# Where should the fourth 2p electron go?

In an oxygen atom, three of the four 2p electrons can form a spherical half-filled shell. The fourth then occupies $2p_0$ or one of $2p_{\pm1}$, all with the same radial function. A weak negative point charge is held at a fixed distance from the nucleus, in a direction at angle $\theta$ from $z$. The orbitals stay frozen. In the polar plot, the length of a ray from the nucleus to a curve is $D(\theta)$, the fourth electron's charge per solid angle.

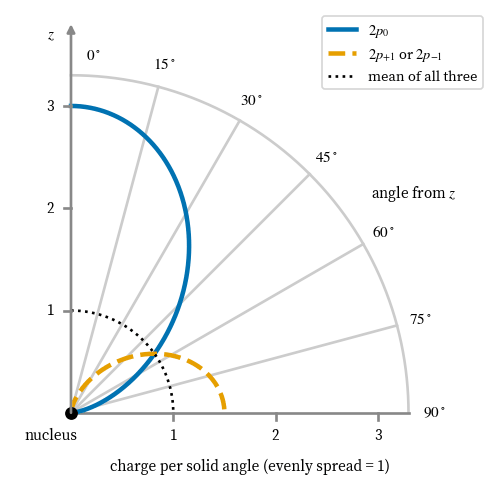

## Exercise

Compare three options: every atom in $2p_0$, every atom in $2p_{+1}$, or a sample shared equally among the three orbitals (use its average repulsion). Each $D$ contains only a constant and a term in $P_2(\cos\theta)$. At fixed distance, the repulsion therefore differs from its average over all directions by $K(D-1)$, with the same $K>0$ for every option.

1. Which option gives the least repulsion at each $\theta$ from 0° to 90°?
2. The direction is now drawn at random over the whole sphere. Which pure orbital wins more often, and does it also have the lower average repulsion?
3. Which option has the mildest worst case? Compare the worst-case excesses of the two pure orbitals.

## Solution

**1.** Since $K>0$, the curve nearest the nucleus along a ray wins. Near the $z$ axis this is the dashed curve, $2p_{+1}$; near the equator it is the solid one, $2p_0$. The order changes where the curves cross, between the 45° and 60° rays, at about 55°.

The dotted curve passes through the same point. It has to: where the pure orbitals have equal $D$, their average has that value too. The shared sample therefore never wins alone at a known angle.

**2.** Rotate the drawing about $z$ and reflect it in the equatorial plane. The winning region of $2p_0$ becomes a band from about 55° to 125°, which covers

$$\frac{\cos55^\circ-\cos125^\circ}{2}=\cos55^\circ\approx0.57$$

of the sphere. So $2p_0$ wins in more than half of all directions. Its average repulsion is nevertheless no lower: each orbital holds one electron, so $D$ averages to 1 over the sphere and $K(D-1)$ averages to zero. Its frequent wins are paid for by larger losses near the poles.

**3.** Find the longest ray to each curve. For $2p_0$ it lies along $z$, for $2p_{+1}$ along the equator. Measured from the dotted arc, the excesses have the ratio

$$\frac{D_0(0^\circ)-1}{D_{+1}(90^\circ)-1}\approx\frac{2}{0.5}=4.$$

The shared sample has no excess in any direction, so it has the mildest worst case.

The best choice thus depends on what is known: $2p_{+1}$ for a charge near the axis, $2p_0$ for one near the equator, and the shared sample when protection against the worst direction matters most.